# Semidefinite relaxation gap on the smallest uncolourable clique

When $k+1$ features that all conflict with one another are distributed over $k$ masks, the least number of conflicts is 1. The semidefinite relaxation of the same problem returns the lower bound $(k+1)/(2k)$. For five mutually close vias on four masks this bound is $5/8$, and the true minimum exceeds it by the factor $8/5$.

## Premises and notation

**Layout.** There are $n$ features in a plane. Each is represented by its centre and is printed whole, without stitches, on one of $k\ge2$ masks. Two features whose centres are closer than the colouring distance $d$ form a conflict pair. A conflict pair placed on one mask is a conflict and costs a weight $w_{ij}>0$, equal to 1 unless stated otherwise. The least total cost over all mask assignments is $C$.

A clique is a set of features in which every pair is a conflict pair. A clique with $n\le k$ can give each feature its own mask, so the smallest uncolourable clique has $n=k+1$.

**Mask vectors.** With an orthonormal basis $e_1,\dots,e_k$, mask $\alpha$ is represented by

$$u_\alpha=\sqrt{\frac{k}{k-1}}\left(e_\alpha-\frac1k\sum_{\beta=1}^k e_\beta\right).$$

These are unit vectors with zero sum and mutual inner product $-1/(k-1)$. Let feature $i$ carry the vector $v_i$ of its mask, and put $X_{ij}=v_i\cdot v_j$. The conflict share

$$y_{ij}=\frac{1+(k-1)X_{ij}}{k}\tag{1}$$

is 1 for two features on the same mask and 0 for two features on different masks. The cost of an assignment is the sum of $w_{ij}y_{ij}$ over the conflict pairs.

**Relaxation.** The $v_i$ are now allowed to be unit vectors in any dimension, subject to the floor $X_{ij}\ge-1/(k-1)$, that is $y_{ij}\ge0$, on every conflict pair. Equivalently, $X$ is a positive semidefinite matrix with unit diagonal that respects the floor. The least cost over these feasible matrices is $L$. Every assignment is feasible, so $0\le L\le C$. The gap is $\Delta=C-L$, and for $L>0$ the gap ratio is $R=C/L$.

## Statements

**1. Smallest uncolourable clique.** For $n=k+1$ and unit weights,

$$C=1,\qquad L=\frac{k+1}{2k},\qquad \Delta=\frac{k-1}{2k},\qquad R=\frac{2k}{k+1}.\tag{2}$$

**2. Larger cliques.** For a clique of $n=qk+r$ features with unit weights, where $q\ge1$ and $0\le r<k$ are integers,

$$L=\frac{n(n-k)}{2k},\qquad \Delta=\frac{r(k-r)}{2k}.\tag{3}$$

At fixed $k$, the clique with $n=k+1$ has the largest ratio $R$ of all uncolourable cliques.

**3. Unequal weights.** For $n=k+1$ and smallest weight $w_{\min}$,

$$C=w_{\min},\qquad \frac{k+1}{2k}\,w_{\min}\le L\le w_{\min}.\tag{4}$$

If $k\ge3$, one pair has weight $w$ and all other pairs have weight 1, then $C=\min(w,1)$ and

$$\Delta=\frac{k-1}{2k}\times\begin{cases}0, & 0<w\le\tfrac14,\\ (2\sqrt w-1)^2, & \tfrac14\le w\le1,\\ 1, & w\ge1.\end{cases}\tag{5}$$

If instead $k=4$ and the five features form a pentagon with weight $w_s$ on the sides and $w_d\le w_s$ on the diagonals, then $C=w_d$ and $L=5w_d/8$.

**4. Rounding up.** With unit weights, $\lceil L\rceil$ is a lower bound on $C$, and it equals $C$ if and only if $\Delta<1$. This condition holds for a single clique of $k+1$ features at every $k$, and for a single clique of any size when $k\le7$. For $M$ separate cliques of $k+1$ features treated as one problem, it holds if and only if $M<2k/(k-1)$.

**5. Geometry of five vias.** Let no two centres be closer than $p$, and put $\lambda=d/p$. A clique of five can be placed in the plane if and only if $\lambda>\varphi$, where $\varphi=(1+\sqrt5)/2$. On a square grid of pitch $p$ it can be placed if and only if $\lambda>2$.

## Proofs

### Statements 1 and 2

Let $V=\sum_i v_i$. For unit vectors, $|V|^2=n+2\sum_{i<j}X_{ij}$. Summing (1) over the $n(n-1)/2$ pairs of a clique gives

$$\sum_{i<j}y_{ij}=\frac{n(n-k)}{2k}+\frac{k-1}{2k}\,|V|^2.\tag{6}$$

The discrete and the relaxed problem therefore both minimise the length of $V$, over different sets of vectors.

In the relaxation, take $X_{ij}=-1/(n-1)$ for all $i\ne j$. This matrix has the eigenvalue 0 on the vector of ones and the eigenvalue $n/(n-1)$ on its orthogonal complement, so it is positive semidefinite and gives $V=0$. It respects the floor because $n\ge k$. The last term of (6) cannot be negative and vanishes here, which proves the formula for $L$.

In an assignment with $n_\alpha$ features on mask $\alpha$, $V=\sum_\alpha n_\alpha u_\alpha$, and

$$|V|^2=\frac{k}{k-1}\sum_{\alpha=1}^k\left(n_\alpha-\frac nk\right)^2 .$$

If $n_\alpha\ge n_\beta+2$, moving one feature from mask $\alpha$ to mask $\beta$ lowers the sum by $2(n_\alpha-n_\beta-1)>0$. At the minimum, therefore, $r$ masks hold $q+1$ features and the others hold $q$. The sum is then

$$r\left(1-\frac rk\right)^2+(k-r)\frac{r^2}{k^2}=\frac{r(k-r)}{k},$$

and (6) gives the gap in (3).

Setting $q=r=1$ yields (2). In that case $k$ of the vectors cancel and one unit vector remains, so the gap is the last term of (6) at $|V|=1$.

For $k<n\le2k$, equation (3) gives $C=n-k$ and $R=2k/n$, which falls with $n$. For $n\ge2k$, the inequalities $r(k-r)\le k^2/4$ and $n(n-k)\ge2k^2$ give $R\le9/8$. Since $2k/(k+1)\ge4/3$, the largest ratio belongs to $n=k+1$.

### Statement 3

Any assignment of $k+1$ features puts at least one pair on a common mask. Choosing the lightest pair and giving each other feature its own mask shows that $C=w_{\min}$. Because $y_{ij}\ge0$, the relaxed cost is at least $w_{\min}\sum y_{ij}$, and (6) then gives (4). Every assignment also satisfies $\sum y_{ij}\ge1$, so adding this constraint to the relaxation raises $L$ to $w_{\min}$ and removes the gap for any weights.

**Lower bounds for one distinguished pair.** Let features 1 and 2 form the pair of weight $w$. Put $S=v_1+v_2$, and let $T$ be the sum of the other $k-1$ vectors. Write $A=y_{12}$, let $B$ be the sum of the shares between the pair and the rest, and let $D$ be the sum of the shares within the rest. The cost is $wA+B+D$, and (1) gives

$$|S|^2=\frac{2(kA+k-2)}{k-1},\qquad S\cdot T=\frac{kB}{k-1}-2,\qquad |T|^2=1+\frac{2kD}{k-1}.$$

For any real $z$, inserting these into $|zS+T|^2\ge0$ and multiplying by $(k-1)/(2k)$ gives

$$z^2A+zB+D\ \ge\ z^2-\frac{k-1}{2k}(2z-1)^2.\tag{7}$$

For $w\le1/4$, take $z=1/2$ and multiply by $4w$. The result is $wA+2wB+4wD\ge w$. The cost is at least the left side, so $L=w=C$.

For $1/4\le w\le1$, take $z=\sqrt w$. Since $z\le1$ and $B\ge0$, the cost is at least the right side of (7). For $w\ge1$, equation (4) gives $L\ge(k+1)/(2k)$.

**The last two bounds are attained.** Consider matrices with $X_{12}=a$, entries $b$ between the pair and the rest, and off-diagonal entries $c$ within the rest. Their eigenvalues are $1-a$, $1-c$ and those of the block

$$\begin{pmatrix}1+a & b\sqrt{2(k-1)}\\ b\sqrt{2(k-1)} & 1+(k-2)c\end{pmatrix}.$$

For $1/4\le w\le1$ choose

$$a=\frac1z-1,\qquad b=-\frac1{k-1},\qquad c=\frac{2z-k+1}{(k-1)(k-2)}.$$

For $w\ge1$ choose

$$a=-\frac1{k-1},\qquad b=-\frac{k-2}{(k-1)^2},\qquad c=\frac2{(k-1)^2}-\frac1{k-2}.$$

In both cases $a\le1$, $c\le0$, and the block has a positive diagonal and zero determinant, so $X$ is positive semidefinite. The entries $a$ and $b$ respect the floor. The entry $c$ does so in the first case because $z\ge1/2$, and in the second because $k\ge3$.

The first choice has $B=0$ and $zS+T=0$, so its cost equals the right side of (7). The second has $A=0$ and $V=0$, so its cost is $(k+1)/(2k)$. Subtracting these costs from $C$ proves (5).

**Pentagon.** Take $X_{ij}=-1/3$ on the sides and $-1/6$ on the diagonals. This circulant matrix has the eigenvalues

$$1-\tfrac23\cos\frac{2\pi j}{5}-\tfrac13\cos\frac{4\pi j}{5}\ \ge0,\qquad j=0,\dots,4,$$

and it respects the floor for $k=4$. Each side has share 0 and each diagonal has share $1/8$. The cost $5w_d/8$ meets the lower bound in (4).

### Statement 4

With unit weights $C$ is an integer, so $\lceil L\rceil=C-\lfloor\Delta\rfloor$. Equation (2) gives $\Delta<1/2$ for the smallest uncolourable clique. Equation (3) gives $\Delta\le k/8$ for any clique, which is below 1 for $k\le7$. The limit on $k$ is sharp, since $k=8$ and $n=12$ give $L=3$ and $C=4$.

For $M$ cliques with no conflict pair between them, each diagonal block of a feasible matrix is feasible for its own clique. Conversely, optimal blocks combine into a feasible block-diagonal matrix. Both $L$ and $C$ are therefore additive, and the total gap $M(k-1)/(2k)$ is below 1 if and only if $M<2k/(k-1)$.

### Statement 5

If five points are the corners of a convex pentagon, its interior angles add up to $3\pi$, and one of them is at least $3\pi/5$. Otherwise one point lies in a triangle formed by three others, or on a segment between two, and some pair subtends at least $2\pi/3$ at that point.

In either case there is an angle of at least $3\pi/5$ whose arms are no shorter than $p$. Its cosine is negative, so by the law of cosines the distance $\rho$ between the ends of the arms obeys

$$\rho^2\ge2p^2\left(1-\cos\frac{3\pi}{5}\right)=\varphi^2p^2 .$$

A clique thus requires $d>\varphi p$. The regular pentagon of side $p$ has diagonals $\varphi p$, so the condition is also sufficient.

On a square grid, sort the sites into four classes by the parities of their two integer coordinates. Two sites of one class are at least $2p$ apart, and any five sites include two of one class. A clique of five therefore requires $d>2p$. A site with its four nearest neighbours has largest distance $2p$, which shows sufficiency. For $\lambda\le2$, giving each class its own mask leaves the whole grid free of conflicts.

## Dimensional analysis

The problem contains lengths (the coordinates and $d$), costs (the weights) and counts ($n$ and $k$). Multiplying all lengths by a common factor leaves the conflict pairs unchanged. Multiplying all weights by a common factor multiplies $C$ and $L$ by that factor, because the feasible sets do not depend on the weights. With a reference weight $w_0$,

$$L=w_0\,f\!\left(n,\ k,\ \lambda,\ \text{shape},\ w_{ij}/w_0\right),$$

where the shape is the set of coordinates in units of $p$. The minimum $C$ has the same form, and $R$ is independent of the scales of both length and cost.

With unit weights, $C$ and $L$ are step functions of $\lambda$ that stay constant until $d$ passes a pair distance. Once $d$ exceeds the largest pair distance, $\lambda$ and the shape drop out and, for $n\ge k$, (3) applies. Shrinking a clique further at fixed $d$ changes neither the minimum nor the bound.

## Limits and crossovers

### Number of masks

At the small end, $k=2$, the smallest uncolourable clique is a triangle, with $L=3/4$ and $R=4/3$. As $k$ grows, the bound falls and the ratio rises:

$$L=\frac12+\frac1{2k},\qquad R=2-\frac2k+\frac2{k^2}+O(k^{-3}).$$

The limit $L\to1/2$ results from two compensating powers of $k$. At the symmetric optimum $X_{ij}=-1/k$, each pair has the share $y_{ij}=1/k^2$, and there are $k(k+1)/2$ pairs. The angle between two relaxed vectors falls short of the angle between two mask vectors by

$$\arcsin\frac1{k-1}-\arcsin\frac1k=\frac1{k^2}+\frac1{k^3}+O(k^{-4}).$$

Each pair thus approaches the conflict-free angle while the total gap tends to $1/2$.

Define the crossover as the point where $R$ is midway between $4/3$ and 2. Then $R=5/3$ places it at $k=5$. The relative distance from the limit is $1-R/2=1/(k+1)$.

### Size of the clique

Put $x=n/k$, and let $\theta=r/k$ be its fractional part. For $x>1$, equation (3) becomes

$$L=\frac k2\,x(x-1),\qquad \Delta=\frac k2\,\theta(1-\theta),\qquad R=1+\frac{\theta(1-\theta)}{x(x-1)}.$$

At fixed $x$ the bound and the gap are proportional to $k$, and their ratio is a function of $x$ alone.

For a slightly overfull clique, $x=1+\varepsilon$ with $0<\varepsilon<1$,

$$R=\frac2{1+\varepsilon}=2-2\varepsilon+2\varepsilon^2+O(\varepsilon^3).$$

The expansion in the number of masks is the special case $\varepsilon=1/k$. This regime ends at $x=2$, where the gap vanishes, as it does at every integer $x$.

For large $x$ the bound grows as $n^2/(2k)$, with relative correction $-1/x$, while the gap oscillates between 0 and at most $k/8$. Hence

$$R-1=\frac{\theta(1-\theta)}{x^2}\left(1+\frac1x+O(x^{-2})\right),\qquad R-1\le\frac1{4x(x-1)}.$$

A tolerance $R-1\le\tau$ is guaranteed when

$$x\ge\frac{1+\sqrt{1+1/\tau}}{2},\tag{8}$$

so the clique size from which (8) guarantees the tolerance scales as $k/(2\sqrt\tau)$ for small $\tau$.

The plot below shows $R$ against $x=n/k$ for unit weights, together with the upper bound $1+1/[4x(x-1)]$ and with points for the cliques of 5 to 16 features on four masks. The ratio returns to 1 at every integer $x\ge2$ and touches the bound halfway between integers, with humps that shrink as the clique grows. The smallest uncolourable clique lies on the steep first branch, at $R=1.60$ for four masks, well above all larger cliques.

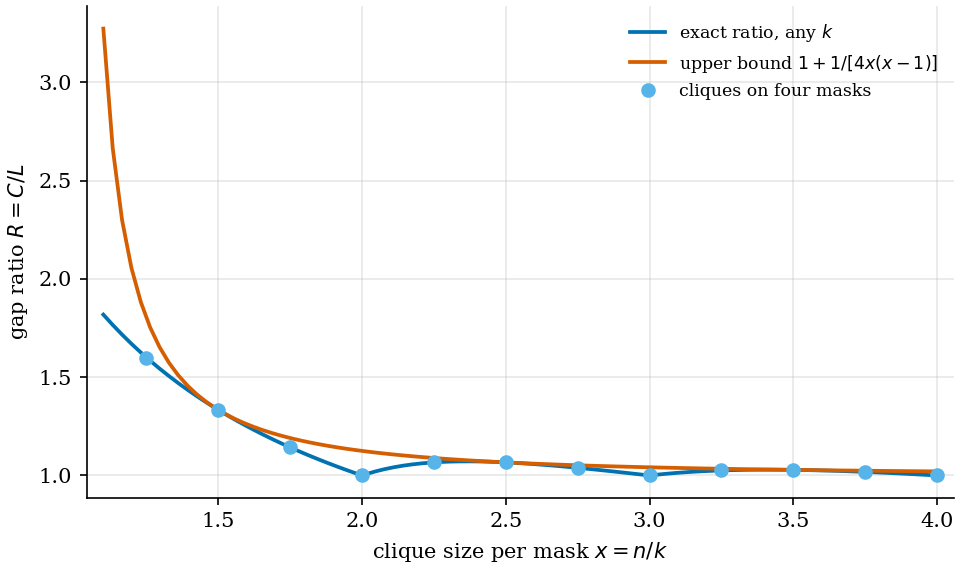

### Weight of one pair

For $k\ge3$, equation (5) has crossovers at $w=1/4$ and $w=1$, both independent of $k$. Below the first, $L=w$ with no correction. Just above it, at $w=1/4+\varepsilon$, the gap opens quadratically:

$$\Delta=\frac{k-1}{k}\left(2\varepsilon^2-4\varepsilon^3+O(\varepsilon^4)\right).$$

It reaches half its largest value at $w=(1+1/\sqrt2)^2/4$, which is 0.729. Just below the second crossover, at $w=1-\varepsilon$,

$$\Delta=\frac{k-1}{2k}\left(1-2\varepsilon+\frac{\varepsilon^2}{2}+O(\varepsilon^3)\right).$$

For $w>1$ both the optimal assignment and the relaxed optimum give the heavy pair a zero share, and $w$ drops out. The slope $dL/dw$ therefore jumps from $1/k$ to 0 at $w=1$.

### Number of cliques

For $M$ separate cliques of $k+1$ features, the gap grows in proportion to $M$ and $R$ stays at $2k/(k+1)$. By Statement 4, rounding up the total bound first falls short at $M=4$ for two masks and at $M=3$ for every $k\ge3$. Rounding adds less than 1, so for large $M$ the rounded bound recovers the fraction $(k+1)/(2k)+O(1/M)$ of the conflicts. Rounding each clique separately and then adding gives the true value $M$.

### Spacing

Take a regular pentagon of side $p$ and four masks. For $\lambda\le\varphi$ the conflict pairs form at most a cycle of five, which three masks can colour, so $C=L=0$. With unit weights, $C$ jumps to 1 and $L$ to $5/8$ as $\lambda$ passes $\varphi$.

For a graded cost, assume the model weight $w_{ij}=w_0(1-\rho_{ij}/d)$ for centre distances $\rho_{ij}<d$. The diagonals are then the lightest pairs, and for $\lambda>\varphi$ Statement 3 gives

$$C=w_0\left(1-\frac\varphi\lambda\right),\qquad L=\frac58\,C.\tag{9}$$

Near the threshold, at $\lambda=\varphi(1+\varepsilon)$, the minimum is $C=w_0(\varepsilon-\varepsilon^2+\dots)$. It reaches $w_0/2$ at $\lambda=2\varphi$ and tends to $w_0$ with relative correction $-\varphi/\lambda$. The ratio is $8/5$ throughout this range.

## Five vias on four masks

As a model layout, take five vias on a regular pentagon with an assumed side of 40 nm and an assumed colouring distance of 70 nm. The diagonals measure 64.7 nm, so all ten pairs conflict.

The spacing ratio $\lambda$ is 1.75, between the planar threshold of 1.618 and the grid threshold of 2. Vias on a square grid of the same pitch could therefore be assigned without conflict. The pentagon ceases to be a clique when its side reaches 43.3 nm, whereas the grid admits a clique of five at pitches below 35 nm.

With unit weights, the bound is 0.625 against a true minimum of 1. The gap is 0.375 and the ratio is 1.60. The mask vectors are 109.5° apart, and the vectors of the symmetric relaxed optimum are 104.5° apart. Each of the ten pairs carries a share of 0.0625.

The table applies (3) with fewer masks or with more vias in the clique.

| Vias $n$ | Masks $k$ | $L$ | $C$ | $\Delta$ | $R$ |
|---|---|---|---|---|---|
| 5 | 2 | 3.750 | 4 | 0.250 | 1.067 |
| 5 | 3 | 1.667 | 2 | 0.333 | 1.200 |
| 5 | 4 | 0.625 | 1 | 0.375 | 1.600 |
| 6 | 4 | 1.500 | 2 | 0.500 | 1.333 |
| 7 | 4 | 2.625 | 3 | 0.375 | 1.143 |
| 8 | 4 | 4.000 | 4 | 0 | 1.000 |
| 10 | 4 | 7.500 | 8 | 0.500 | 1.067 |

For four masks and a tolerance $\tau$ of 0.01, condition (8) is met by every clique of at least 23 vias, and the clique with one via fewer exceeds the tolerance. Three separate five-via cliques have a joint bound of 1.875, which rounds up to 2 against a true minimum of 3.

If one of the ten pairs has an assumed weight of 0.5 and the others keep weight 1, equation (5) gives a bound of 0.436 and a ratio of 1.15.

With the graded weights of the model, the sides of the pentagon weigh 0.429 $w_0$ and the diagonals 0.0754 $w_0$. Equation (9) gives a true minimum of 0.0754 $w_0$ and a bound of 0.0471 $w_0$. The ratio of diagonal weight to side weight is 0.176, below $1/4$, so a single pair this light among nine pairs of the side weight would leave no gap. In the pentagon the relaxation spreads the cost over five equally light diagonals, and the ratio remains $8/5$.